Student: The central limit theorem says that a sum of N independent steps spreads as √N and becomes Gaussian. Why should a Lévy flight behave differently?

Lecturer: That theorem assumes a finite variance, and we replace this premise. Let X₁, …, X_N be independent, with a common probability density p(x) that is even and has the tail

p(x) ~ A/|x|^(1+μ) as |x| → ∞, with A > 0 and 0 < μ < 2.   (1)

The sign ~ means that the ratio tends to 1, and A is the amplitude on each side. Then x²p(x) behaves as |x|^(1−μ), which is not integrable at infinity, so the variance is infinite. We want the distribution of S = X₁ + … + X_N. Define the characteristic function by φ(k) = ⟨exp(ikX)⟩, where the brackets denote the average. By independence, the characteristic function of S is φ(k)^N.

Student: But with an infinite variance you cannot expand φ to order k². What replaces the Taylor series?

Lecturer: A direct estimate. Since p is even and normalised,

1 − φ(k) = 2 ∫₀^∞ (1 − cos kx) p(x) dx.

Choose a small ε > 0. By (1) there is a length L beyond which p(x) lies between (1 − ε)A/x^(1+μ) and (1 + ε)A/x^(1+μ). Split the integral at L. Because 1 − cos kx ≤ k²x²/2, the part with x < L contributes at most k²L²/2. With u = |k|x, the part with x > L lies between the two values

2(1 ± ε)A|k|^μ ∫ (1 − cos u) u^(−1−μ) du, taken from |k|L to ∞.

Student: Your L depends on the shape of p. How can it drop out?

Lecturer: Divide by |k|^μ and let k → 0 at fixed L. The inner part is bounded by |k|^(2−μ)L²/2, which vanishes because μ < 2, and the lower limit of the outer part goes to zero. Then let ε → 0. The result is

1 − φ(k) ~ c|k|^μ as k → 0, with c/2 = AI and I = ∫₀^∞ (1 − cos u) u^(−1−μ) du.   (2)

The integral I converges at zero because μ < 2, and at infinity because μ > 0.

Student: I cannot integrate its two terms separately, since each diverges at zero.

Lecturer: Keep them together and insert the gamma integral

u^(−1−μ) = [1/Γ(1+μ)] ∫₀^∞ y^μ exp(−uy) dy.

The integrand is non-negative, so Tonelli's theorem lets us integrate over u first:

∫₀^∞ (1 − cos u) exp(−uy) du = 1/y − y/(1 + y²) = 1/[y(1 + y²)].

This leaves Γ(1+μ) I = ∫₀^∞ y^(μ−1)/(1 + y²) dy. The substitution w = y² turns the right side into half of Euler's beta integral, namely Γ(μ/2)Γ(1 − μ/2)/2. By the reflection formula this equals π/[2 sin(πμ/2)]. Hence

c = πA/[Γ(1+μ) sin(πμ/2)].   (3)

Student: That describes small k. A distribution needs all k.

Lecturer: Rescaling the sum brings every fixed k into that region. The variable S/N^(1/μ) has the characteristic function φ(k/N^(1/μ))^N. By (2),

φ(k/N^(1/μ))^N = [1 − c|k|^μ/N + o(1/N)]^N → exp(−c|k|^μ) as N → ∞,

where o(1/N) is a remainder that vanishes faster than 1/N. The limit is continuous at k = 0. By Lévy's continuity theorem it is therefore a characteristic function, and S/N^(1/μ) converges in distribution to the corresponding law. This is the generalised central limit theorem. Undoing the rescaling, we write the limiting characteristic function of S as

Φ(k) = exp(−Nc|k|^μ).   (4)

Two step densities with the same A and μ thus have the same limit, whatever their shapes at small x.

Student: And where is the propagator?

Lecturer: It is the inverse Fourier transform of (4), which exists because Φ is integrable. With b = Nc,

P(x, N) = (1/π) ∫₀^∞ cos(kx) exp(−bk^μ) dk.   (5)

Let the flight start at the origin and make one jump per time τ. Put t = Nτ and D = c/τ, and treat t as continuous in the limiting law. Then Φ = exp(−Dt|k|^μ) obeys ∂Φ/∂t = −D|k|^μ Φ, with Φ = 1 at t = 0. In position space this is the fractional diffusion equation

∂P/∂t = −D(−∂²/∂x²)^(μ/2) P,

with P = δ(x) at t = 0. The fractional operator is defined as multiplication by |k|^μ in Fourier space.

Student: You gave up the variance. What can you mean by the width of P?

Lecturer: The length of the central interval that holds half the probability. Substituting κ = b^(1/μ) k in (5) gives

P(x, N) = b^(−1/μ) g(x/b^(1/μ)), with g(z) = (1/π) ∫₀^∞ cos(κz) exp(−κ^μ) dκ.   (6)

The function g does not contain N. Every quantile, and with it the width, is therefore proportional to (Nc)^(1/μ). Since 1/μ > 1/2, the width grows faster than √N.

Student: For the tail I would expand exp(−bk^μ) in (5). But then each integral fails to converge.

Lecturer: Rotate the contour first. For x > 0, write (5) as the real part of the integral of exp(ikx − bk^μ)/π, with the principal branch of the power. Take θ = π/4. In the sector 0 ≤ arg k ≤ θ we have |exp(ikx)| ≤ 1, and the real part of k^μ is at least |k|^μ cos μθ, which is positive because μ < 2. The arc at infinity contributes nothing, and Cauchy's theorem lets us put k = u exp(iθ)/x:

P = (1/(πx)) Re{exp(iθ) ∫₀^∞ exp(−λu) exp(−ζ) du},

where λ = exp(i(θ − π/2)) and ζ = b(u/x)^μ exp(iμθ).

Write exp(−ζ) = 1 + [exp(−ζ) − 1]. The 1 contributes exp(iθ)/λ = i inside the braces, and its real part is zero. For the rest, |exp(−ζ) − 1| ≤ |ζ| because Re ζ ≥ 0. After multiplication by x^μ the integrand is thus bounded by the integrable function b u^μ exp(−u/√2). By dominated convergence we may replace the bracket by −ζ as x → ∞. Using ∫₀^∞ u^μ exp(−λu) du = Γ(1+μ)/λ^(1+μ), we find

x^(1+μ) P → −(b/π) Γ(1+μ) cos[π(1+μ)/2] = (b/π) Γ(1+μ) sin(πμ/2).

Insert b = Nc and (3). The gamma function, the sine and π cancel, and since P is even,

P(x, N) ~ NA/|x|^(1+μ) as |x| → ∞.   (7)

The tail of the propagator is N times the tail of one step.

Student: So which moments survive?

Lecturer: Take q > 0. By (5), P is bounded, so the tail decides whether ⟨|x|^q⟩ converges. By (7) the integrand behaves as |x|^(q−1−μ). The moment is finite for q < μ, diverges logarithmically for q = μ, and diverges as a power for q > μ. By (6) the finite moments are proportional to N^(q/μ).

Student: Could the divergence be something you created by taking N → ∞?

Lecturer: It is present at every N. Write S = X₁ + W, where W is the sum of the other steps, and choose M such that |W| ≤ M with probability at least 1/2. When |W| ≤ M and |X₁| > M, we have |S| ≥ |X₁| − M. Independence then gives

⟨|S|^q⟩ ≥ (1/2) ∫ (|x| − M)^q p(x) dx, taken over |x| > M.

By (1) the right side is infinite for q ≥ μ.

Student: I want to apply this to a sodium line shifted by nitrogen molecules. If every molecule shifts it to the red, your premise of an even density fails.

Lecturer: It does, so we need a one-sided version. Let X ≥ 0, with p(x) ~ A/x^(1+μ) as x → ∞, and now require 0 < μ < 1. Use the Laplace transform ⟨exp(−sX)⟩ with s > 0, and split the integral for 1 − ⟨exp(−sX)⟩ at L as before. The inner part is at most sL, which vanishes faster than s^μ because μ < 1. With u = sx and one integration by parts, the outer part gives

1 − ⟨exp(−sX)⟩ ~ A s^μ ∫₀^∞ (1 − exp(−u)) u^(−1−μ) du = A s^μ Γ(1−μ)/μ.

Rescale by N^(1/μ) and take the Nth power. The continuity theorem for Laplace transforms gives a limiting law, whose transform in terms of S is exp[−NA Γ(1−μ) s^μ/μ]. For μ = 1/2 this is

exp(−a√s), with a = 2√π NA.   (8)

Student: Does that agree with the constant in (3)?

Lecturer: Continue (8) to s = −ik to obtain the characteristic function. The difference of two independent variables with this law is symmetric, and its characteristic function is the squared modulus, exp(−a√(2|k|)). Here a√2 = 2√(2π) NA, which equals Nc from (3) at μ = 1/2.

The one-sided density itself is

f(x) = [a/(2√π)] x^(−3/2) exp(−a²/(4x)) for x > 0.   (9)

Student: You have written that down without deriving it.

Lecturer: A Laplace transform determines its density, so it suffices to transform (9). Put x = a²/(4v²). The probability element becomes (2/√π) exp(−v²) dv, and the transform is (2/√π) J(β), where

J(β) = ∫₀^∞ exp(−v² − β²/v²) dv and β = a√s/2.

Differentiating under the integral and substituting v → β/v gives d(ln J)/dβ = −2. Since J(0) = √π/2, the transform is exp(−2β) = exp(−a√s), as required. The same variable v shows that the probability of a value below x is erfc(a/(2√x)). The tail of (9) is NA/x^(3/2), as in (7).

Student: Now show me why the gas should have μ = 1/2.

Lecturer: Take the following model. A Na atom sits at the centre of a sphere of radius R. The N₂ molecules are N points placed independently and uniformly in the sphere, with number density n = 3N/(4πR³). A molecule at distance r lowers the transition frequency by C/r⁶, independent of its orientation, and these shifts add. The constant C > 0 is the difference between the van der Waals coefficients of the upper and lower levels, divided by Planck's constant. Our quasistatic premise is that the molecules are held at rest and that the normalised line profile is the probability density of the total red shift x.

For one molecule define Z = (R/r)⁶, so that Z ≥ 1. The probability of lying within a distance r is (r/R)³, so Z exceeds z with probability z^(−1/2). Its density is z^(−3/2)/2, which has μ = 1/2 and A = 1/2.

Student: But at fixed density R grows with N, so the shift per molecule changes its distribution as you take the limit. Your theorem needs a fixed distribution.

Lecturer: The distribution of Z is fixed. Since 1/R³ = 4πn/(3N), the total shift is

x = (C/R⁶)(Z₁ + … + Z_N) = (4πn/3)² C (Z₁ + … + Z_N)/N².

The geometry supplies the divisor N² = N^(1/μ) that the theorem requires. By (8) with A = 1/2, the sum divided by N² has the limiting transform exp(−√(πs)). Multiplying a variable by a constant multiplies s by that constant. As N → ∞ at fixed n, the profile is therefore (9) with

a² = (16π³/9) n²C.   (10)

Its far red wing is (2π/3) n√C x^(−3/2). The amplitude of the wing is proportional to n, while the frequency scale a² is proportional to n².

Student: Then the mean shift is infinite. What is left to quote?

Lecturer: The mean does diverge in this model. A shell of thickness dr contributes 4πr²n(C/r⁶) dr to it, and the integral diverges at r = 0. The peak, the width and the median are finite.

Setting the derivative of ln f to zero gives −3/(2x) + a²/(4x²) = 0, so the peak lies at x_p = a²/6. With η = x/x_p, the profile relative to its maximum is η^(−3/2) exp[3/2 − 3/(2η)]. This equals 1/2 at η = 0.436 and η = 3.14, so the full width at half maximum is 2.70 x_p. The median is a²/(4v²), where erfc v = 1/2, that is, v = 0.477.

For numbers, take n = 5 × 10²⁰ cm⁻³ and an assumed coefficient C = 50 GHz nm⁶, so that the results belong to this model of Na in N₂. Equation (10) gives a² = 689 GHz. The peak is shifted to the red by 115 GHz, the full width at half maximum is 310 GHz, and the median shift is 757 GHz.

Student: And how much of the line lies far out in the wing, say beyond x₁ = 5000 GHz?

Lecturer: The full profile gives the fraction erf(a/(2√x₁)) = 0.207. Integrating the power-law tail from x₁ to infinity gives a/√(πx₁) = 0.209. By (10) this second number equals (4π/3)nr₁³, where r₁ = (C/x₁)^(1/6) = 0.464 nm. The weight of the power-law tail is thus the mean number of molecules close enough to shift the line beyond x₁ single-handedly.

Replacing the full profile (9) by its power-law tail works only far out in the wing, as the plot of both shows for n = 5 × 10²⁰ cm⁻³ and C = 50 GHz nm⁶. On logarithmic axes the tail is a straight line of slope −3/2, and the profile approaches it from below, lying 20% under it at the median and only 3.4% under it at x₁ = 5000 GHz. Toward small shifts the factor exp(−a²/(4x)) takes over, so the profile peaks at x_p = 115 GHz and then falls steeply, while the power law keeps rising.

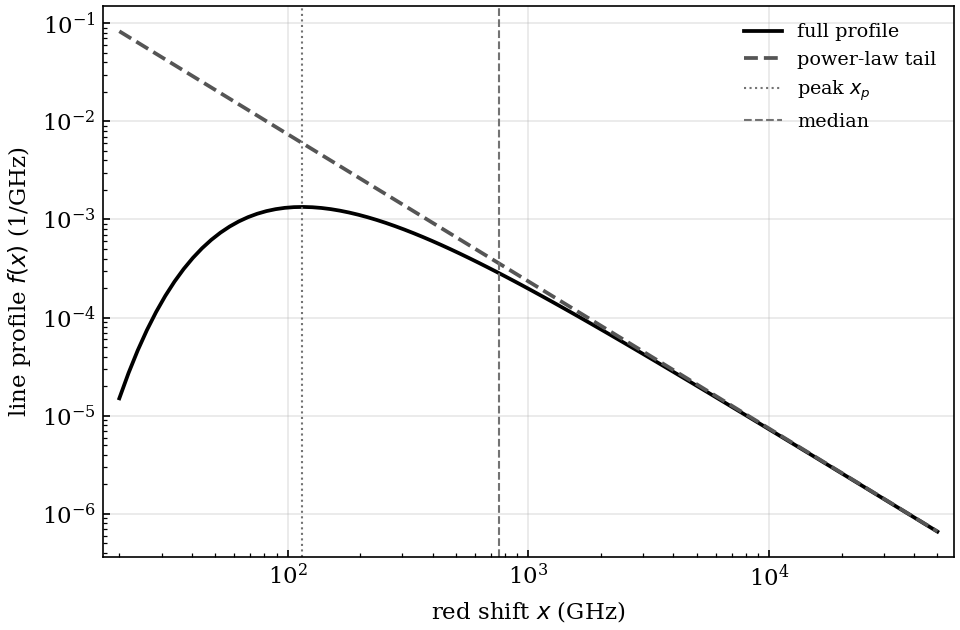

